\section*{Notes beside the sixth-order law for a mask on a viscous layer}

A flat elastic mask of thickness $h$ lies on a viscous layer of thickness $H$, and the layer lies on a rigid substrate. The axis $x$ runs along the mask, $z$ points upward from the substrate, and nothing varies in the third direction. The lift $y(x,t)$ is the upward displacement of the mask. The pressure $p$ is counted from the ambient pressure above the mask, so a positive $p$ pushes the mask up. Subscripts $x$ and $t$ denote derivatives.

The premises are these. The layer is an incompressible Newtonian liquid of viscosity $\eta$ that sticks to both faces. Inertia and weight are left out. Slopes are small and $|y|\ll H$. The midplane of the mask carries no tension and neither slides nor stretches. Lengths along $x$ are large compared with $h$ and $H$. The law to be built is
\begin{equation}
y_t=K\,y_{xxxxxx},\qquad K=\frac{RH^3}{12\eta},\qquad \ell(t)=(Kt)^{1/6},
\end{equation}
where $R$ is the bending rigidity per unit width and $\ell$ is the spreading length.

\subsection*{Problem 1. At the words ``the mask resists bending''}

The mask is isotropic, with Young's modulus $E$ and Poisson ratio $\nu$, and occupies $x>0$. Find $R$, the equation that links $p$ to $y$, and the force and moment at the edge $x=0$.

\textbf{Solution.} Let $\zeta$ be the height above the midplane. Normals to the midplane stay straight and normal, so the displacement along $x$ is $-\zeta y_x$ and the strain is $-\zeta y_{xx}$. The mask cannot contract in the third direction, which raises the stiffness from $E$ to $E/(1-\nu^2)$. The bending energy per unit area is $\tfrac12Ry_{xx}^2$ with
\begin{equation}
R=\int_{-h/2}^{h/2}\frac{E\zeta^2}{1-\nu^2}\,d\zeta=\frac{Eh^3}{12(1-\nu^2)} .
\end{equation}
Vary the lift by $\delta y$, which vanishes far from the edge, and integrate by parts twice:
\begin{equation}
\delta\!\int_0^\infty\!\tfrac12Ry_{xx}^2\,dx=\int_0^\infty\! Ry_{xxxx}\,\delta y\,dx+Ry_{xxx}(0)\,\delta y(0)-Ry_{xx}(0)\,\delta y_x(0).
\end{equation}
This equals the work of the loads, $\int p\,\delta y\,dx+F\,\delta y(0)+M\,\delta y_x(0)$. Here $F$ is the upward edge force per unit width, and $M$ is the edge moment that works on the slope. Since $\delta y$ is arbitrary,
\begin{equation}
p=Ry_{xxxx},\qquad F=Ry_{xxx}(0),\qquad M=-Ry_{xx}(0).
\end{equation}

\subsection*{Problem 2. At the factor 12}

Find the flux in the layer and complete the law. Which factor replaces 12 if the upper face exerts no shear?

\textbf{Solution.} Over lengths much greater than $H$ the pressure is uniform across the layer, and the velocity $u(z)$ along $x$ obeys $\eta u_{zz}=p_x$. With $u(0)=u(H)=0$,
\begin{equation}
u=\frac{p_x}{2\eta}\,z(z-H),\qquad q=\int_0^Hu\,dz=-\frac{H^3}{12\eta}\,p_x .
\end{equation}
The local thickness is $H+y$, but $p_x$ is already of first order in $y$. Replacing $(H+y)^3$ by $H^3$ therefore drops terms of second order.

Liquid that flows into a column raises the mask, so $y_t=-q_x$. With $p=Ry_{xxxx}$ this gives
\begin{equation}
y_t=\frac{H^3}{12\eta}\,p_{xx}=\frac{RH^3}{12\eta}\,y_{xxxxxx}.
\end{equation}
If the upper face exerts no shear, the condition $u(H)=0$ gives way to $u_z(H)=0$. Then $u=p_xz(z-2H)/(2\eta)$ and $q=-H^3p_x/(3\eta)$. The factor 12 becomes 3, and the rate is four times as large. The number in $K$ thus records the grip of the mask on the liquid.

\subsection*{Problem 3. At the words ``long compared with the layer''}

For a lift proportional to $\cos kx$, solve the creeping flow at finite $kH$ and find the first correction to the rate.

\textbf{Solution.} Write the vertical velocity as $W(z)\cos kx$. Incompressibility makes the horizontal velocity $-(W'/k)\sin kx$. The creeping-flow equations give $(d^2/dz^2-k^2)^2W=0$, and the pressure amplitude is $\eta(W'''-k^2W')/k^2$. The conditions $W(0)=W'(0)=0$ leave
\begin{equation}
W=B\left(z\cosh kz-\frac{\sinh kz}{k}\right)+Dz\sinh kz .
\end{equation}
Let $a=kH$ and let the mask move at $W(H)=W_0$ with $W'(H)=0$. Then
\begin{equation}
B=kW_0\frac{\sinh a+a\cosh a}{a^2-\sinh^2a},\qquad D=-kW_0\frac{a\sinh a}{a^2-\sinh^2a}.
\end{equation}
The viscous part of the normal stress is proportional to $W'(H)=0$, so the upward push on the mask is the pressure alone. Its amplitude is
\begin{equation}
p=-2\eta kW_0\,\frac{\sinh a\cosh a+a}{\sinh^2a-a^2}
=-\frac{12\eta W_0}{k^2H^3}\left(1+\frac{a^2}{5}+\dots\right).
\end{equation}
The leading term is the result of Problem 2. The minus sign says that a rising mask is sucked down. Setting $p=Rk^4y$ and $W_0=\dot y$ gives a decay at the rate
\begin{equation}
\gamma=Kk^6\left(1-\frac{k^2H^2}{5}+\dots\right).
\end{equation}

\subsection*{Problem 4. At the words ``no slip at the mask''}

The liquid touches the lower face, which lies $h/2$ below the midplane. When the mask tilts, this face moves sideways. Keep the flow long compared with $H$ and find what this motion does to the rate.

\textbf{Solution.} At $\zeta=-h/2$ the sideways displacement is $(h/2)y_x$, so the face moves at $U=(h/2)y_{xt}$. This adds $HU/2$ to the flux. The shear force of the liquid on the mask, per unit area, is $\tau=-Hp_x/2-\eta U/H$. Its virtual work is $\int\tau(h/2)\,\delta y_x\,dx$, which acts as an extra upward load $-(h/2)\tau_x$. Let $\varepsilon=k^2hH/4$. For a lift proportional to $\cos kx$, volume and force balance read
\begin{equation}
(1-\varepsilon)\dot y=-\frac{H^3k^2}{12\eta}\,p,\qquad
Rk^4y=(1-\varepsilon)p-\frac{\eta h^2k^2}{4H}\,\dot y .
\end{equation}
Elimination of $p$ gives
\begin{equation}
\gamma=-\frac{\dot y}{y}=\frac{Kk^6}{(1-\varepsilon)^2+\varepsilon^2/3}
=Kk^6\left(1+\frac{k^2hH}{2}+\dots\right).
\end{equation}
The factor $1-\varepsilon$ enters twice, once through the volume and once through the load. A thin layer under a thick mask thus brings in the product $hH$ next to $H^2$. Both corrections vanish as $k\to0$, where the law of Problem 2 remains.

\subsection*{Problem 5. At the plus sign, and at the edge}

Show that the plus sign in front of the sixth derivative means decay. How many conditions does the edge take?

\textbf{Solution.} A lift $\cos kx$ has the sixth derivative $-k^6\cos kx$, so its amplitude falls as $e^{-Kk^6t}$. For a mask with an edge, follow the bending energy. The work balance of Problem 1, taken with the actual motion, gives
\begin{equation}
\frac{d}{dt}\int_0^\infty\!\tfrac12Ry_{xx}^2\,dx=F\,\dot y(0)+M\,\dot y_x(0)+\int_0^\infty\! p\,y_t\,dx .
\end{equation}
Insert $y_t=-q_x$ and integrate by parts, with $p$ and $q$ vanishing far away:
\begin{equation}
\int_0^\infty\! p\,y_t\,dx=p(0)q(0)-\frac{H^3}{12\eta}\int_0^\infty\! p_x^2\,dx .
\end{equation}
The last term is the viscous loss, and it cannot be positive. The edge supplies power through three pairs: force and lift rate, moment and slope rate, pressure and flux. Setting one member of each pair to zero stops all three supplies, and the energy cannot grow.

The same count follows from solutions $e^{\lambda x+\sigma t}$ with $\sigma>0$. They need $\lambda^6=\sigma/K$, and three of the six roots have a negative real part. Three amplitudes decay into the mask, so three edge conditions fix them.

\subsection*{Problem 6. At the words ``a disturbance at the edge spreads''}

At $t=0$ the edge of a flat mask is raised by $y_0$ and then held. The edge carries no moment, and the liquid there is at ambient pressure. Find $y(x,t)$.

\textbf{Solution.} The three conditions are $y=y_0$, $y_{xx}=0$ and $y_{xxxx}=0$ at $x=0$. No length enters them, so try $y=y_0f(s)$ with $s=x/L(t)$. The law becomes
\begin{equation}
-L^5\dot L\,s f'(s)=K f^{(6)}(s).
\end{equation}
Time drops out if $L^5\dot L$ is constant. Choosing $K/6$ for the constant and $L(0)=0$ gives $L^6=Kt$, hence $L=\ell$ and
\begin{equation}
f^{(6)}=-\frac{s}{6}f',\qquad f(0)=1,\quad f''(0)=f^{(4)}(0)=0,\quad f(\infty)=0 .
\end{equation}
The deficit $w=y_0-y$ and its second and fourth derivatives vanish at the edge. It can therefore be continued to $x<0$ as an odd function that starts as the step $y_0\,\mathrm{sign}(x)$. Each sine component of the step decays at its own rate $Kk^6$. With $\kappa=k\ell$,
\begin{equation}
f(s)=1-\frac2\pi\int_0^\infty\frac{\sin\kappa s}{\kappa}\,e^{-\kappa^6}\,d\kappa .
\end{equation}
To check the equation for $f$, differentiate six times and integrate by parts with $\kappa^5e^{-\kappa^6}=-\tfrac16\,d(e^{-\kappa^6})/d\kappa$:
\begin{equation}
f^{(6)}=\frac2\pi\int_0^\infty\!\kappa^5\sin(\kappa s)\,e^{-\kappa^6}d\kappa
=\frac{s}{6}\,\frac2\pi\int_0^\infty\!\cos(\kappa s)\,e^{-\kappa^6}d\kappa=-\frac{s}{6}f' .
\end{equation}
At fixed $s$ the position moves as $t^{1/6}$. This is the spreading law. Written with $(RH^3t/\eta)^{1/6}$ as the length, it carries the extra factor $12^{-1/6}=$ 0.661.

\subsection*{Problem 7. At the words ``over a length proportional to''}

Find a zero of the profile, the volume drawn under the mask and the force that holds the edge.

\textbf{Solution.} Expand the sine and integrate term by term:
\begin{equation}
f(s)=1-\frac1{3\pi}\sum_{n=0}^{\infty}(-1)^n\,\Gamma\!\left(\frac{2n+1}{6}\right)\frac{s^{2n+1}}{(2n+1)!} .
\end{equation}
The profile crosses zero at $s=$ 2.15, and at $s=3$ it has the value −0.130. A held lift at the edge thus comes with a stretch of mask pressed below its first level. The crossing lies at a fixed multiple of $\ell$ and moves inward as $t^{1/6}$.

The scaled distance $s=x/\ell$ is varied in the plot of the lift $y/y_0=f(s)$, with the edge held at $y_0$, free of moment and at ambient pressure. The lift falls from the edge, crosses the initial level at $s=$ 2.15 and dips below it before returning towards it farther in.

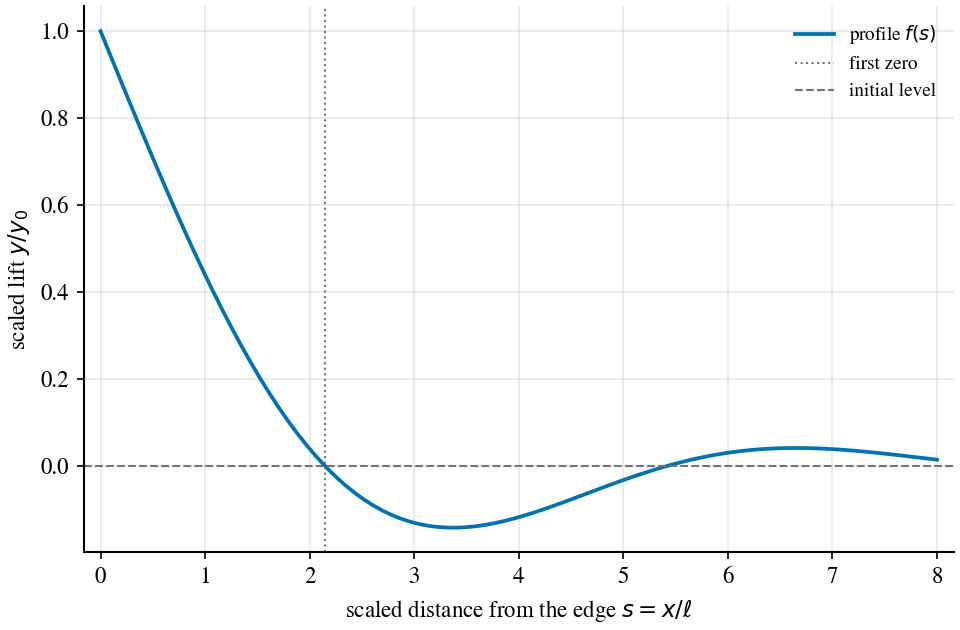

The volume $V$ per unit width grows by the influx at the edge:
\begin{equation}
\dot V=q(0)=-Ky_{xxxxx}(0)=\frac{Ky_0}{\ell^5}\,\frac{\Gamma(5/6)}{3\pi},\qquad
V=\frac2\pi\,\Gamma\!\left(\frac56\right)y_0\ell .
\end{equation}
The second expression follows by integration over time with $\ell^5=(Kt)^{5/6}$. Its coefficient is 0.719. The edge force is
\begin{equation}
F=Ry_{xxx}(0)=\frac{Ry_0}{3\sqrt\pi\,\ell^3} .
\end{equation}
It points upward and falls as $t^{-1/2}$. The integral of $p=Ry_{xxxx}$ over the mask equals $-F$, so the net pressure force is a suction that balances the hold at the edge.

\subsection*{Problem 8. At the words ``solved on a grid''}

Discretise the law with spacing $b$. Find the error of the decay rate, the largest stable explicit time step and the rows at the edge.

\textbf{Solution.} Apply the second difference three times. The stencil has the weights $1,-6,15,-20,15,-6,1$, divided by $b^6$. On $\cos kx$ it gives
\begin{equation}
\frac{-20+30\cos\theta-12\cos2\theta+2\cos3\theta}{b^6}=-\frac{64}{b^6}\sin^6\frac\theta2,\qquad\theta=kb .
\end{equation}
For small $\theta$ the grid rate is $Kk^6(1-\theta^2/4+\dots)$, so the grid relaxes too slowly. An explicit Euler step $\Delta t$ multiplies the component by $1-64K\Delta t\,b^{-6}\sin^6(\theta/2)$. This stays between $-1$ and $1$ for every $\theta$ if
\begin{equation}
\Delta t\le\frac{b^6}{32K} .
\end{equation}
Halving the spacing divides the permitted step by 64.

The edge conditions of Problem 6 are met by odd reflection about the held value. With node 0 at the edge, the ghost values are $y_{-j}=2y_0-y_j$. For the deficit $w$ the operator is then the cube of the second-difference matrix with $w=0$ at the edge.

As a test, take a mask of length $20\ell$ with both edges raised alike and $b=\ell/3$, and let the matrix exponential carry out the time evolution. At $x=\ell$ the grid gives $y/y_0=$ 0.4394, and the integral for $f(1)$ gives 0.4398.

\subsection*{Problem 9. At a nitride mask on a thin wet oxide}

A Si$_3$N$_4$ mask of 50 nm lies on 10 nm of wet oxide at 950 $^\circ$C. Treat it as a model system with an assumed Young's modulus of 250 GPa, an assumed Poisson ratio of 0.25 and an assumed oxide viscosity of 10¹⁴ Pa s. The temperature enters through these assumed parameters. How far does an edge disturbance spread in 3600 s, and what may be concluded from the law?

\textbf{Solution.} Problem 1 gives $R=$ 2.78 × 10⁶ nN nm. Problem 2 then gives $K=$ 2310 nm$^6$/s, and the spreading length is
\begin{equation}
\ell=\left(\frac{RH^3t}{12\eta}\right)^{1/6},
\end{equation}
which comes to 14.2 nm.

This length is smaller than the thickness of the mask. The profile of Problem 6 would have to bend the mask over less than its own thickness, against the premise of Problem 1. The value of $\ell$ is therefore no prediction of a width. It shows that the law has not reached its range after this time.

The sixth root makes this verdict insensitive to the assumed viscosity. With a viscosity a thousand times lower, $\ell$ would be 45.0 nm, still below the mask thickness. To reach $\ell=10h$ with the first set of parameters, the model needs 6.75 × 10¹² s.

The law does give a statement about long patterns. Take a lift with a wavelength of 1000 nm, so that $kh=$ 0.314. The correction of Problem 3 is $k^2H^2/5=$ 7.90 × 10⁻⁴, and that of Problem 4 is $k^2hH/2=$ 0.00987. Over the stated time the exponent is
\begin{equation}
Kk^6t=(k\ell)^6,
\end{equation}
which amounts to 0.513 parts per million. The pattern loses less than one millionth of its amplitude. In this model the long-wave shape of the mask is frozen during the step.

A grid with a spacing of 50 nm reproduces the decay rate of this pattern with a relative error of about $(kb)^2/4=$ 0.0247. Its largest stable explicit step is 2.11 × 10⁵ s, longer than the whole process step. A solver for the long-wave lift can thus cover the process in one stable explicit step. The region within a mask thickness of the edge calls for the elastic equations of the full mask cross-section, because there the premise of a thin plate is not met.